Student: The generalised time-dependent Ginzburg–Landau equation of Kramer and Watts-Tobin is supposed to read, in scaled variables,

u(1 + γ²|ψ|²)^(−1/2) [∂ₜ + iφ + (γ²/2)∂ₜ|ψ|²]ψ = (∇ − iA)²ψ + (1 − |ψ|²)ψ.   (1)

I don't see how a square root containing the order parameter can survive an expansion near Tc.

Lecturer: The expansion is in the gap divided by the temperature. The root contains the gap divided by a level width, and that ratio may have any size. We will derive it twice, from kinetic equations and from absorbed power.

Set ħ = k_B = 1 and let e be the signed charge of the electron. Until we rescale, φ and A are the physical potentials. The metal is a weak-coupling s-wave superconductor with coupling constant λ, constant density of states N₀ per spin, diffusion constant D and normal conductivity σ = 2e²N₀D. It is dirty: the elastic scattering rate is much larger than Tc.

We represent inelastic collisions, of time τ_E, by a bath of normal electrons at temperature T and local electrochemical potential eφ. The bath gives every level the same half-width Γ = 1/(2τ_E). Write the complex gap as Δe^(iθ), with Δ ≥ 0, and define

W = √(Δ² + Γ²),   Φ = eφ + ∂ₜθ/2,   ε = 1 − T/Tc.

Here Tc is the transition temperature with the bath attached. We take 0 < ε ≪ 1 and W ≪ T, and put T = Tc in coefficients.

Student: You have not said what "local equilibrium" means.

Lecturer: It means that Φ, all rates of change and Dk² are small against 1/τ_E, where k is an inverse length of variation or |∇θ − 2eA|. We keep first order in ∂ₜ and Φ, keep second order in gradients, and drop products of the two kinds. With ∇_A = ∇ − 2ieA, each route has to deliver

(π/(8T)) [(W/Γ)∂ₜΔ + 2i(Γ/W)ΦΔ] = S,   (2)

where

S = εΔ − βΔ³ + (πD/(8T)) e^(−iθ) ∇_A²(Δe^(iθ)),   β = 7ζ(3)/(8π²T²),   (3)

and ζ is the Riemann zeta function. Each must also deliver the supercurrent

j_s = (πσΔ²/(4eT)) (∇θ − 2eA).   (4)

Both will use three sums over the Matsubara frequencies ω = (2n + 1)πT, n ≥ 0:

2πT Σ 1/(ω + Γ) − 1/λ = ε,   2πT Σ 1/ω² = π/(4T),   2πT Σ 1/ω³ = 2β.   (5)

The first carries the BCS cutoff. Its left side vanishes at Tc by definition and equals ln(Tc/T) to leading order in Γ/T, which is ε to first order.

Student: Then start the first route, and show me where the bath enters.

Lecturer: We start from the Usadel equation in Keldysh form,

D∇(g∘∇g) + i(M∘g − g∘M) = 0,   g∘g = 1,

with gauge-covariant gradients. For functions of energy E and time, the product to first order is

X∘Y = XY + (i/2)(∂X/∂E ∂ₜY − ∂ₜX ∂Y/∂E).

Both g and M are triangular, with retarded and advanced blocks R and A on the diagonal and a Keldysh block K above it. Each block is a 2 × 2 matrix in electron–hole space, with Pauli matrices τ₁, τ₂, τ₃. In the gauge where the gap is real,

M^R = (E + iΓ)τ₃ + iΔτ₂ − Φ,   M^K = 2iΓτ₃(h₀ − Φh₀′τ₃),

and M^A is M^R with Γ reversed. Here h₀ = tanh(E/(2T)), and the prime means d/dE. The bracket in M^K is the bath's distribution, shifted by Φ for electrons and by −Φ for holes. The gap obeys

Δ/λ = (1/4) ∫ (g^K)₁₂ dE.   (6)

Without gradients, the retarded solution is

g^R = Gτ₃ + iFτ₂,   G = (E + iΓ)/s,   F = Δ/s,   s² = (E + iΓ)² − Δ²,

with Im s > 0, and g^A = −τ₃(g^R)†τ₃. Define N₁ = Re G, R₂ = Re F and N₂ = −Im F.

Student: That is the solution for a constant gap. A moving gap should correct it at the very order you are keeping.

Lecturer: The first-order terms in the retarded equation add up to a multiple of ∂ₜG + (∂ₜΔ)∂F/∂E. This vanishes, because ∂G/∂Δ = (E + iΓ)Δ/s³ = −∂F/∂E. The first-order term in g∘g = 1 is the commutator of ∂g^R/∂E with ∂ₜg^R. It vanishes too, because g^R depends on E and t through the single ratio Δ/(E + iΓ). So the spectrum follows the gap, and the lag sits in the Keldysh block.

To find that block, write

g^K = g^R∘h − h∘g^A,   h = h₀ + h_L + h_Tτ₃,

with h_L and h_T of first order. Using the retarded and advanced equations, the Keldysh block becomes g^R Y − Y g^A = 0, where

Y = M^R∘h − h∘M^A − M^K
  = 2iΓ(h_Lτ₃ + h_T + Φh₀′) − 2Δh_Tτ₁ + h₀′(∂ₜΔ)τ₂.

Take the trace of that equation, and then its trace with τ₃:

2ΓN₁h_L + R₂h₀′∂ₜΔ = 0,
ΓN₁(h_T + Φh₀′) + ΔN₂h_T = 0.

These are the kinetic equations. Local equilibrium has made them algebraic, and their solutions are

h_L = −R₂h₀′∂ₜΔ/(2ΓN₁),   h_T = −Φh₀′ ΓN₁/(ΓN₁ + ΔN₂).   (7)

The element needed in (6) is

(g^K)₁₂ = 2R₂h₀ + 2R₂h_L − h₀′∂ₜN₂ + 2iN₂h_T.   (8)

The third term comes from the derivative part of the products with h₀.

Student: You dropped the gradients, yet S contains them.

Lecturer: To our order they act on the equilibrium term 2R₂h₀. Close its energy integral around the poles of h₀ at E = iω. Its contribution to (6) becomes 2πT Σ f, where f is iF at E = iω. Restore the phase. Since |f| ≪ 1 at these frequencies, the gradient term of the Usadel equation may be linearised:

(ω + Γ)f − (D/2)∇_A²f = Δe^(iθ) √(1 − |f|²).

One iteration gives, with Γ dropped in the small terms,

f = Δe^(iθ)/(ω + Γ) + D∇_A²(Δe^(iθ))/(2ω²) − Δ³e^(iθ)/(2ω³).

By (5), e^(−iθ) 2πT Σ f − Δ/λ is the S of (3). Usadel's current, (2πσT/e) Σ Im(f*∇_A f), gives (4) when we insert the leading term of f.

Student: That leaves three energy integrals over real parts of complex roots. I still see no W.

Lecturer: Their integrands fall as 1/E² beyond W, and W ≪ T, so we put h₀′ = 1/(2T). The function F is analytic in the upper half plane and tends to Δ/E. A large semicircle therefore gives

∫ N₂ dE = πΔ.

For the other two, write s = a + ib. Squaring gives ab = EΓ and b² = Γ²(a² + W²)/(a² + Γ²), and hence

N₁ = b(a² + Γ²)/(Γ|s|²),   R₂ = Δa/|s|²,   N₂ = Δb/|s|².

Since ds/dE = G, we have da = N₁dE, and a runs over the whole real line. In this variable both integrands are rational:

∫ (R₂²/N₁) dE = ∫ Δ²a² da/[(a² + W²)(a² + Γ²)] = πΔ²/(W + Γ) = π(W − Γ),

∫ ΓN₁N₂ dE/(ΓN₁ + ΔN₂) = ∫ ΓΔ da/(a² + W²) = πΔΓ/W.

Student: The first is proportional to W − Γ. Your equation (2) needs W.

Lecturer: The third term of (8) supplies the difference. Insert (7) and (8) into (6) and keep the terms in order:

0 = S − (π/(8T)) [(W/Γ − 1)∂ₜΔ + ∂ₜΔ + 2i(Γ/W)ΦΔ].

This is (2), and the first route is complete.

Student: One sign in that matrix algebra would change the answer. Get it again with no kinetic equation and no nonequilibrium distribution.

Lecturer: The second route treats the gap as a coordinate. Self-consistency says that the mean force on it vanishes. For slow motion, that force consists of the derivative of a free energy and a friction, and the friction follows from the power absorbed when we shake the gap.

Pair each eigenstate of the disordered normal metal with its time-reversed partner. For a uniform real gap, a level at energy x from the Fermi level has the Bogoliubov Hamiltonian

H = xτ₃ + Δτ₁,

with eigenvalues ±Eₓ, where Eₓ = √(x² + Δ²). At frequency ±ω, with the bath attached, its determinant has magnitude (ω + Γ)² + Eₓ². The free energy is −T times the sum of the logarithms of these determinants. Subtracting the normal state, we need

∫ ln[1 + Δ²/(x² + (ω + Γ)²)] dx = 2π[√((ω + Γ)² + Δ²) − ω − Γ].

Adding the mean-field term, the free energy density is

N₀Δ²/λ − 4πTN₀ Σ [√((ω + Γ)² + Δ²) − ω − Γ].

By (5), its expansion to fourth order is N₀(−εΔ² + βΔ⁴/2).

Student: A uniform gap tells you nothing about the stiffness, and you may not borrow it from Usadel.

Lecturer: Use de Gennes's correlation formula, which holds for a weak gap in a metal with time-reversal symmetry. For a gap of wave vector k, the coefficient of N₀Δ² is

1/λ − 4πT Σ ∫ e^(−2(ω + Γ)t) C(t) dt,

with t running from 0 to ∞. Here C is the autocorrelation of e^(ik·r) for an electron at the Fermi level. Diffusion gives C = e^(−Dk²t), so the integral is 1/(2ω + 2Γ + Dk²). To order k² the coefficient grows by πTDk² Σ 1/ω² = πDk²/(8T). Gauge invariance replaces ik by ∇_A, and the free energy is

ℱ = N₀ ∫ [−εΔ² + βΔ⁴/2 + (πD/(8T)) |∇_A(Δe^(iθ))|²] d³r.

The current −δℱ/δA is (4), since σ = 2e²N₀D. For an amplitude displacement v_L = δΔ and a phase displacement v_T = Δδθ,

δℱ = −2N₀ ∫ (v_L Re S + v_T Im S) d³r,   (9)

with S as in (3).

Now the friction. Products of gradients and time derivatives are dropped, so we may compute it for a uniform gap. Choose the gauge φ = 0, in which the bath is at rest and ∂ₜθ = 2Φ. Measuring θ from its instantaneous value, the displacements add v_Lτ₁ − v_Tτ₂ to H.

Student: Absorbed power cannot reveal a force that does no work. The amplitude could push on the phase, and the phase back on the amplitude, without your noticing.

Lecturer: Conjugation by τ₁ sends x to −x and v_T to −v_T, and leaves Δ and v_L alone. The density of states is constant and the bath treats electrons and holes alike, so this is a symmetry of the sum over levels. It forbids any linear coupling between v_L and v_T, whether or not that coupling does work. Two friction coefficients remain.

The bath leaves the eigenvectors of H unchanged and spreads each eigenvalue Eᵢ into a Lorentzian L(E − Eᵢ), where L(E) = Γ/[π(E² + Γ²)]. Levels and bath together are independent fermions, filled according to the Fermi function n(E). For a perturbation vτ cos Ωt, with τ equal to τ₁ or τ₂, Fermi's golden rule gives the net absorbed power

P = (π/2)v²Ω Σᵢⱼ |τᵢⱼ|² ∫ L(E − Eᵢ) L(E + Ω − Eⱼ) [n(E) − n(E + Ω)] dE.

Let Ω be small. The level sums below converge on the scale W ≪ T, so the last bracket becomes Ω/(4T). The two Lorentzians then have the overlap

Oᵢⱼ = 2Γ/(π[(Eᵢ − Eⱼ)² + 4Γ²]).

The mean squared velocity of the displacement is v²Ω²/2. The power per volume is therefore η times the mean squared velocity, with the friction coefficient

η = (πN₀/(4T)) ∫ dx Σᵢⱼ |τᵢⱼ|² Oᵢⱼ.

Student: It is one bath and one formula. How can it increase one friction by W/Γ and reduce the other by the same factor?

Lecturer: The matrix elements differ. In the eigenbasis of H, τ₁ has two diagonal elements of squared modulus Δ²/Eₓ² and two off-diagonal ones of squared modulus x²/Eₓ². The matrix τ₂ has zero diagonal elements and two off-diagonal ones of modulus 1. The overlap is 1/(2πΓ) on the diagonal and Γ/[2π(Eₓ² + Γ²)] off it. An amplitude change thus absorbs within a single broadened level, while a phase change must connect levels 2Eₓ apart.

For the amplitude, the two contributions combine over a common denominator:

Δ²/(ΓEₓ²) + Γx²/[Eₓ²(Eₓ² + Γ²)] = W²/[Γ(x² + W²)].

So

η_L = (N₀/(4T)) ∫ W² dx/[Γ(x² + W²)] = (πN₀/(4T)) W/Γ,
η_T = (N₀/(4T)) ∫ Γ dx/(x² + W²) = (πN₀/(4T)) Γ/W.   (10)

The velocities are ∂ₜΔ and 2ΦΔ. Balancing friction against the forces in (9) gives

η_L ∂ₜΔ = 2N₀ Re S,   η_T 2ΦΔ = 2N₀ Im S.

These are the real and imaginary parts of (2), and the second route is complete.

Student: But (2) is not yet (1), and u looks arbitrary. I could absorb it into the unit of time.

Lecturer: It would then reappear in the current. First, W²/Γ² = 1 + Δ²/Γ² turns the bracket in (2) into

(Γ/W) e^(−iθ) [∂ₜ + 2ieφ + ∂ₜ(Δ²)/(2Γ²)] (Δe^(iθ)).

Divide (2) by εΔ₀, where Δ₀² = ε/β, and put ψ = Δe^(iθ)/Δ₀. With ħ and k_B restored, the scales are

Δ₀² = 8π²(k_BTc)²ε/(7ζ(3)),   τ_GL = πħ/(8k_BTc ε),   ξ² = Dτ_GL,   γ = 2τ_EΔ₀/ħ.

Then W/Γ = √(1 + γ²|ψ|²). Measure lengths in ξ, time in a unit t₀, φ in ħ/(2et₀) and A in ħ/(2eξ). The result is (1), with u = τ_GL/t₀.

To fix t₀, take the total current to be j_s plus the Ohmic current with the normal conductivity σ. In units of σħ/(2et₀ξ) it is

j = |ψ|²(∇θ − A) − ∇φ − ∂ₜA,   (11)

provided that t₀ = 2ħk_BTc/(πΔ₀²). With this choice,

u = π²Δ₀²/(16(k_BTc)²ε) = π⁴/(14ζ(3)) = 5.79.

We computed the response at a given φ. The further premise that no net charge collects in the metal or the bath, ∇·j = 0, determines φ.

Student: Then the electric field need not vanish inside the superconductor. How far does it reach?

Lecturer: Define the scaled quantities μ = φ + ∂ₜθ and Q = ∇θ − A, so that the electric field is −∇μ + ∂ₜQ. Multiply (1) by ψ* and take the imaginary part:

u|ψ|²μ/√(1 + γ²|ψ|²) = ∇·(|ψ|²Q).

In a stationary state ∂ₜQ = 0, and ∇·j = 0 with (11) makes the right side equal to ∇²μ. In physical lengths, ∇²μ = μ/l_E², where

l_E = ξ(1 + γ²|ψ|²)^(1/4)/(√u |ψ|).   (12)

Where |ψ| is uniform, μ and the field decay exponentially over l_E. For γ|ψ| ≫ 1, (12) becomes l_E² = 4k_BTc Dτ_E/(πΔ).

Student: Now list what each route assumes. I suspect they agree because they assume the same things.

Lecturer: They share the model: weak coupling, a mean-field gap without thermal fluctuations, constant density of states, diffusive motion, and a bath at fixed temperature with an energy-independent Γ. They share the ordering, W ≪ T and local equilibrium. Passing from (2) to the value of u and to (12) adds the Ohmic current and ∇·j = 0. Their agreement checks the calculation within these premises.

The first route assumes the Usadel equation, which requires a Fermi wavelength much shorter than the mean free path, and a mean free path much shorter than the lengths of variation. It truncates the product ∘ at first order and drops diffusion and time derivatives of h_L and h_T against relaxation. It postulates no free energy and no form for the friction. The separation of amplitude and phase comes out of the two traces, and the route yields the occupations (7) energy by energy.

The second route assumes linear response about a thermal state at the instantaneous gap, so that the golden rule applies and static force and friction add. It replaces the sum over disordered levels by N₀∫dx and uses electron–hole symmetry to exclude forces that do no work. Diffusion enters through C(t) in the stiffness, and the frictions (10) were found without it. This route needs no kinetic equation, and it does not yield h_L or h_T.

Student: A large γ needs a long τ_E, while local equilibrium needs a short one. Can a filament with γ of order 10 satisfy both?

Lecturer: For variations on the scale ξ, Dk² is 1/τ_GL. The condition on gradients is therefore

τ_E/τ_GL = πγΔ₀/(4uk_BTc) ≪ 1,

which at a given γ is met by a small enough Δ₀/(k_BTc). Local equilibrium also requires Φ and the rates of change to be small against 1/τ_E, and we assume a drive weak and slow enough for that.

Take a model filament, a metal line much thinner and narrower than ξ, with its own magnetic field and thermal fluctuations of the gap omitted. Assume Tc = 4 K, τ_E = 0.2 ns and D = 1 cm²/s, and hold it 0.001 K below Tc. Then γ = 10.1, τ_GL = 3.00 ns and ξ = 548 nm. The small parameters are

Δ₀/(k_BTc) = 0.048,   ħ/(2τ_E k_BTc) = 0.0048,   τ_E/τ_GL = 0.067.

Each is below one tenth.

Student: And what does γ change in that filament?

Lecturer: Linearise the real part of (1) about |ψ| = 1 at zero current. A uniform disturbance δ|ψ| obeys u√(1 + γ²) ∂ₜδ|ψ| = −2δ|ψ|. It decays in the physical time τ_GL√(1 + γ²)/2 = 15.3 ns, against 1.50 ns if γ is set to zero in (1).

For a weak current, |ψ| = 1 to first order, and (12) gives l_E = 727 nm, against ξ/√u = 228 nm with γ set to zero. At |ψ| = 1 the length l_E exceeds ξ when γ > √(u² − 1) = 5.70. The model filament lies above that threshold, and its electric field decays over 1.33 coherence lengths.

The decay length stays near ξ/√u while γ ≪ 1, then rises and approaches ξ√(γ/u), crossing ξ on the way. The plot shows l_E/ξ from (12) against γ, at |ψ| = 1 and u = 5.79, together with these two limits. The vertical lines mark the threshold γ = 5.70 and the model filament at γ = 10.1, where the large-γ form is already close to the full result.

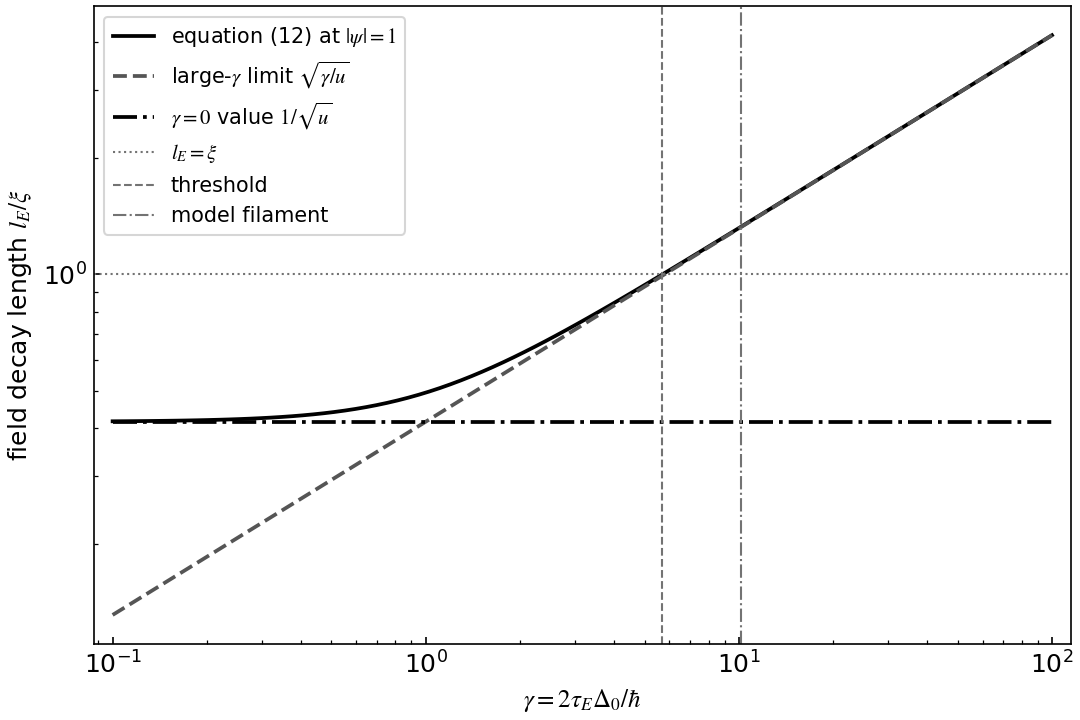

